Dear colleague,

The field $E^*$ at which your tetragonal $\mathrm{ZrO_2}$ film can coexist with the polar orthorhombic phase carries thermal information: its slope with temperature is the entropy difference of the two phases divided by their polarisation difference. I derive this law below, and then test it on a model with two levels in each phase, where both sides can be written in closed form. The model takes the names of your two phases. Its parameters are assumed, so its numbers belong to the model and not to $\mathrm{ZrO_2}$.

First the conventions. The subscript n marks the nonpolar tetragonal phase and p the polar orthorhombic one. $E$ is the uniform field inside the film, counted positive along the film normal, and $P_a$ is the polarisation of phase $a$ along that direction. All densities refer to one fixed reference volume that holds the same number of crystal cells in either phase. The mechanical condition, fixed strain or fixed stress, is the same throughout, and the thermodynamic potential is the one that belongs to it. Interface energy between the phases is left out. The vacuum field energy is equal in both phases at equal $E$, and I drop it.

Let $\phi_a(T,E)$ be the potential per unit volume of phase $a$ at given temperature and field. Then
\begin{equation}
d\phi_a=-\tilde s_a\,dT-P_a\,dE ,
\label{differential}
\end{equation}
where $\tilde s_a$ is the entropy density in the field. The phase with the lower potential is stable, and the two coexist where $\phi_{\rm n}=\phi_{\rm p}$. Along the coexistence curve both potentials change by the same amount, so
\begin{equation}
-\tilde s_{\rm n}\,dT-P_{\rm n}\,dE^*=-\tilde s_{\rm p}\,dT-P_{\rm p}\,dE^* .
\end{equation}
Collecting terms gives the Clausius--Clapeyron law for a field-induced phase,
\begin{equation}
\frac{dE^*}{dT}=\frac{\tilde s_{\rm n}-\tilde s_{\rm p}}{P_{\rm p}-P_{\rm n}} ,
\label{general}
\end{equation}
provided the two polarisations differ. Both entropies and both polarisations are taken at the coexistence point itself.

The law becomes simpler when the two phases have the same linear dielectric susceptibility $\chi$ and differ by a field-independent polarisation $P>0$. With $g_a$ the potential at zero field,
\begin{equation}
\phi_{\rm n}=g_{\rm n}-\tfrac12\varepsilon_0\chi E^2,\qquad
\phi_{\rm p}=g_{\rm p}-PE-\tfrac12\varepsilon_0\chi E^2 .
\end{equation}
The quadratic terms cancel in the difference, and
\begin{equation}
E^*=\frac{g_{\rm p}-g_{\rm n}}{P},\qquad
\phi_{\rm p}-\phi_{\rm n}=P\,(E^*-E) .
\label{estar}
\end{equation}
The polar phase is therefore the stable one of the two above $E^*$. If $g_{\rm p}>g_{\rm n}$, then $E^*$ is positive and the film is nonpolar at zero field. The polar variant with reversed polarisation has the potential term $+PE$ instead of $-PE$. At positive field it lies above the variant kept here, and it takes no part in the coexistence.

Now differentiate \eqref{estar}, using the zero-field entropies $s_a=-dg_a/dT$:
\begin{equation}
\frac{dE^*}{dT}=\frac{s_{\rm n}-s_{\rm p}}{P}-\frac{E^*}{P}\frac{dP}{dT} .
\label{pt}
\end{equation}
If $P$ does not depend on temperature, the last term vanishes and
\begin{equation}
\frac{dE^*}{dT}=\frac{s_{\rm n}-s_{\rm p}}{P} .
\label{simple}
\end{equation}
If $P$ does depend on temperature, the last term is what turns the zero-field entropy difference into the one in the field, because $\tilde s_{\rm p}-\tilde s_{\rm n}=s_{\rm p}-s_{\rm n}+E\,dP/dT$. Equation \eqref{pt} is then the same statement as \eqref{general}.

Here is the model. A cell in the nonpolar phase has two levels, at energies $0$ and $\delta_{\rm n}$, without a dipole. A cell in the polar phase has two levels, at $u$ and $u+\delta_{\rm p}$, and both carry the dipole $p$ along the field. One level in a phase would give that phase zero entropy, so two nondegenerate levels per phase are the fewest that let both entropies enter. A block of $N$ cells is either wholly nonpolar or wholly polar. This cooperation is a premise of the model. Within a phase the cells are independent.

The partition functions per cell are
\begin{equation}
z_{\rm n}=1+e^{-\delta_{\rm n}/k_{\rm B}T},\qquad
z_{\rm p}=e^{-(u-pE)/k_{\rm B}T}\left(1+e^{-\delta_{\rm p}/k_{\rm B}T}\right) .
\end{equation}
With the cell volume $v$, the potentials are $\phi_a=-(k_{\rm B}T/v)\ln z_a$. The polarisation of the polar phase is $P=p/v$ at every temperature and field, and neither phase has any further dielectric response. The premises of \eqref{simple} are thus met. Setting $z_{\rm n}=z_{\rm p}$ and solving for the field gives
\begin{equation}
E^*=\frac1p\left[u+k_{\rm B}T\ln\frac{1+e^{-\delta_{\rm n}/k_{\rm B}T}}{1+e^{-\delta_{\rm p}/k_{\rm B}T}}\right] .
\label{model}
\end{equation}

For the other side of the law I need the entropies, and I take them from the level occupations, without differentiating \eqref{model}. In a two-level cell with gap $\delta$ and $x=\delta/k_{\rm B}T$, the upper level is occupied with probability $q=1/(e^x+1)$. The entropy per cell in units of $k_{\rm B}$ is
\begin{equation}
\sigma(x)=-q\ln q-(1-q)\ln(1-q)=\ln(1+e^{-x})+\frac{x}{e^x+1} .
\end{equation}
The field shifts both polar levels equally, so it leaves their occupations and the entropy unchanged. Hence $s_a=(k_{\rm B}/v)\,\sigma(x_a)$ with $x_a=\delta_a/k_{\rm B}T$, and the law \eqref{simple} predicts
\begin{equation}
\frac{dE^*}{dT}=\frac{k_{\rm B}}{p}\left[\sigma(x_{\rm n})-\sigma(x_{\rm p})\right] .
\label{slope}
\end{equation}
Direct differentiation of \eqref{model} gives the same expression. The logarithm contributes the two terms $\ln(1+e^{-x})$, and the temperature dependence of its argument contributes the two terms $x/(e^x+1)$. The model and the general statement agree identically in all four parameters and in temperature.

The sign of the slope follows from
\begin{equation}
\frac{d\sigma}{dx}=-\frac{x\,e^x}{(e^x+1)^2}<0\qquad(x>0) .
\end{equation}
The phase with the smaller gap has the larger entropy. For $\delta_{\rm n}<\delta_{\rm p}$ the nonpolar phase is favoured by heating, and a larger field is needed to make the polar phase stable.

For numbers, I assume a cell volume of 0.13 nm$^3$ and a polarisation of 0.3 C/m$^2$, which give a dipole $p$ of 0.243 $e\,$nm, with $e$ the elementary charge. I also assume $u$ = 20 meV, $\delta_{\rm n}$ = 20 meV and $\delta_{\rm p}$ = 60 meV. The table compares the derivative of \eqref{model} with the entropy side of the law.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ & $E^*$ & $\sigma(x_{\rm n})-\sigma(x_{\rm p})$ & $dE^*/dT$ & $(s_{\rm n}-s_{\rm p})/P$\\
(K) & (mV/nm) & & (mV/(nm K)) & (mV/(nm K))\\
\hline
200 & 99.3 & 0.415 & 0.147 & 0.147\\
300 & 113 & 0.322 & 0.114 & 0.114\\
400 & 122 & 0.231 & 0.0819 & 0.0819\\
\hline
\end{tabular}
\end{center}

The slope falls from row to row, although the field keeps rising. The limits of \eqref{model} show where the curve begins and ends. As $T\to0$ both entropies vanish, the slope goes to zero, and $E^*\to u/p$. As $T\to\infty$ both entropies per cell tend to $k_{\rm B}\ln2$, the slope again goes to zero, and expansion of the logarithm gives
\begin{equation}
E^*\to\frac{1}{p}\left[u+\frac{\delta_{\rm p}-\delta_{\rm n}}{2}\right] .
\end{equation}
With the assumed parameters these limits are 82.2 and 164 mV/nm. Since the curve rises throughout, a model film held at a field between them is polar below one temperature and nonpolar above it. Below the lower limit the nonpolar phase is stable at every temperature, and above the upper limit the polar phase is.

The coexistence field $E^*$ from \eqref{model} is plotted against temperature, with $u$ = 20 meV, $\delta_{\rm n}$ = 20 meV, $\delta_{\rm p}$ = 60 meV and $p$ = 0.243 $e\,$nm held fixed, and the horizontal lines mark its two limits. The polar phase is stable above the curve and the nonpolar phase below it. The curve leaves the lower limit with zero slope, is steepest at an intermediate temperature, and then approaches the upper limit slowly.

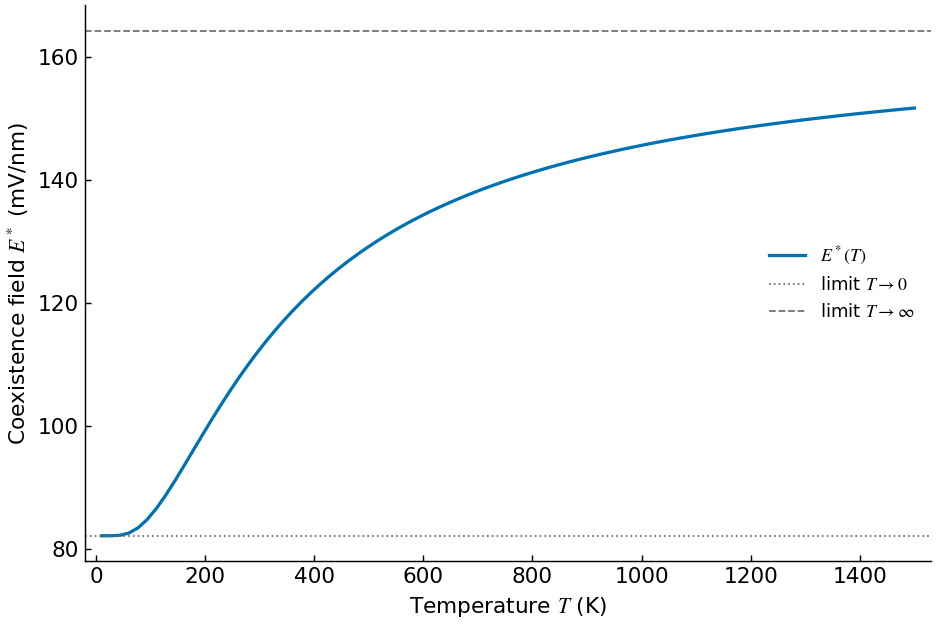

The slope also fixes the heat of the transition. When unit volume passes reversibly from nonpolar to polar at constant $T$ and $E=E^*$, it gives off the heat
\begin{equation}
Q=T(s_{\rm n}-s_{\rm p})=TP\,\frac{dE^*}{dT} .
\label{heat}
\end{equation}
An energy balance in the model confirms this. The mean level energies per cell without the field term are $\epsilon_{\rm n}=\delta_{\rm n}/(e^{x_{\rm n}}+1)$ and $\epsilon_{\rm p}=u+\delta_{\rm p}/(e^{x_{\rm p}}+1)$. The source supplies the work $pE^*$ per cell, and what is not stored leaves as heat:
\begin{equation}
vQ=pE^*+\epsilon_{\rm n}-\epsilon_{\rm p} .
\end{equation}
At 300 K both routes give $Q$ = 10.3 J/cm$^3$.

The block size $N$ has not appeared in $E^*$, and the reason is visible in the probabilities. With the two phases as the alternatives, a block in equilibrium is polar with probability
\begin{equation}
w=\frac{z_{\rm p}^N}{z_{\rm n}^N+z_{\rm p}^N}
=\frac{1}{1+\exp\left[-Np(E-E^*)/k_{\rm B}T\right]} .
\end{equation}
At $E=E^*$ this equals one half for every $N$, so even a single cell marks the coexistence field by its midpoint. The block size sets the width of the crossover. Between $w=1/10$ and $w=9/10$ the field changes by
\begin{equation}
\Delta E=\frac{2\ln 9\;k_{\rm B}T}{Np} .
\end{equation}
For an assumed block of 1000 cells at 300 K this is 0.467 mV/nm. It tends to zero as $N\to\infty$, and the crossover then becomes a sharp transition at the same $E^*$.

One change of the model shows why the entropies in \eqref{general} must be those in the field. Let the upper polar level lose its dipole, and leave everything else as it was. The polar phase now has a polarisation that depends on temperature and field, while the nonpolar phase has no dielectric response. The polar partition function is
\begin{equation}
z_{\rm p}'=e^{-u/k_{\rm B}T}\left(e^{pE/k_{\rm B}T}+e^{-\delta_{\rm p}/k_{\rm B}T}\right),
\end{equation}
and the coexistence field still has a closed form,
\begin{equation}
E^*=\frac{k_{\rm B}T}{p}\ln\left[e^{u/k_{\rm B}T}\left(1+e^{-\delta_{\rm n}/k_{\rm B}T}\right)-e^{-\delta_{\rm p}/k_{\rm B}T}\right] .
\label{variant}
\end{equation}
The field lowers the dipolar level alone, so the gap of the polar cell is now $\delta_{\rm p}+pE$. With $X=(\delta_{\rm p}+pE^*)/k_{\rm B}T$, the polarisation at coexistence is $P_{\rm p}=(p/v)/(1+e^{-X})$, and the entropy in the field is $(k_{\rm B}/v)\,\sigma(X)$. The general law then reads
\begin{equation}
\frac{dE^*}{dT}=\frac{k_{\rm B}}{p}\left(1+e^{-X}\right)\left[\sigma(x_{\rm n})-\sigma(X)\right] ,
\end{equation}
and differentiation of \eqref{variant} gives the same result.

At 300 K the changed model has $E^*$ = 119 mV/nm and a slope of 0.177 mV/(nm K). If you put the zero-field polarisation $P_0=(p/v)/(1+e^{-x_{\rm p}})$ and the zero-field entropies into \eqref{estar} and \eqref{simple}, you get 124 mV/nm and 0.125 mV/(nm K) instead. The estimated field is too high and the estimated slope too low. The error in the field has a simple origin. Integrating \eqref{differential} over the field at constant temperature, with $P_{\rm n}=0$, gives
\begin{equation}
\int_0^{E^*}P_{\rm p}(T,E)\,dE=g_{\rm p}-g_{\rm n} .
\end{equation}
Here $P_{\rm p}$ grows with $E$, so the integral exceeds $P_0E^*$, and $(g_{\rm p}-g_{\rm n})/P_0$ lies above the true $E^*$. The differential law \eqref{general} needs no such correction, since it uses the values at the coexistence point.

To use the law on your data, suppose that the field in the film is uniform and that the whole applied voltage drops across its thickness $d$. The coexistence voltage is then $V^*=E^*d$. For the original model with $d$ = 10 nm at 300 K, it is 1.13 V, and at fixed thickness it shifts by 1.14 mV/K. Suppose further that your loop switches to the polar phase at $E^*+h$ on the rising branch and back at $E^*-h$ on the falling branch, with the same offset $h$ at a given temperature. The midpoint of the two switching fields is then $E^*$, and any temperature dependence of $h$ cancels. A slope taken from one branch alone would contain $dh/dT$ as well.

Two such midpoints, at temperatures $T_1$ and $T_2$, give a mean entropy difference. For constant $P$, integration of \eqref{simple} yields
\begin{equation}
\frac{1}{T_2-T_1}\int_{T_1}^{T_2}(s_{\rm n}-s_{\rm p})\,dT
=P\,\frac{E^*(T_2)-E^*(T_1)}{T_2-T_1} .
\end{equation}
The first and last rows of the table give 0.0344 J/(cm$^3$ K) for the original model. For your film, $P$ in this formula is the polarisation difference between the two phases at the same field. Under the premises of equal susceptibility and constant $P$, the midpoints and that one polarisation difference determine the mean entropy difference, and \eqref{heat} turns the local slope into the heat of the transition.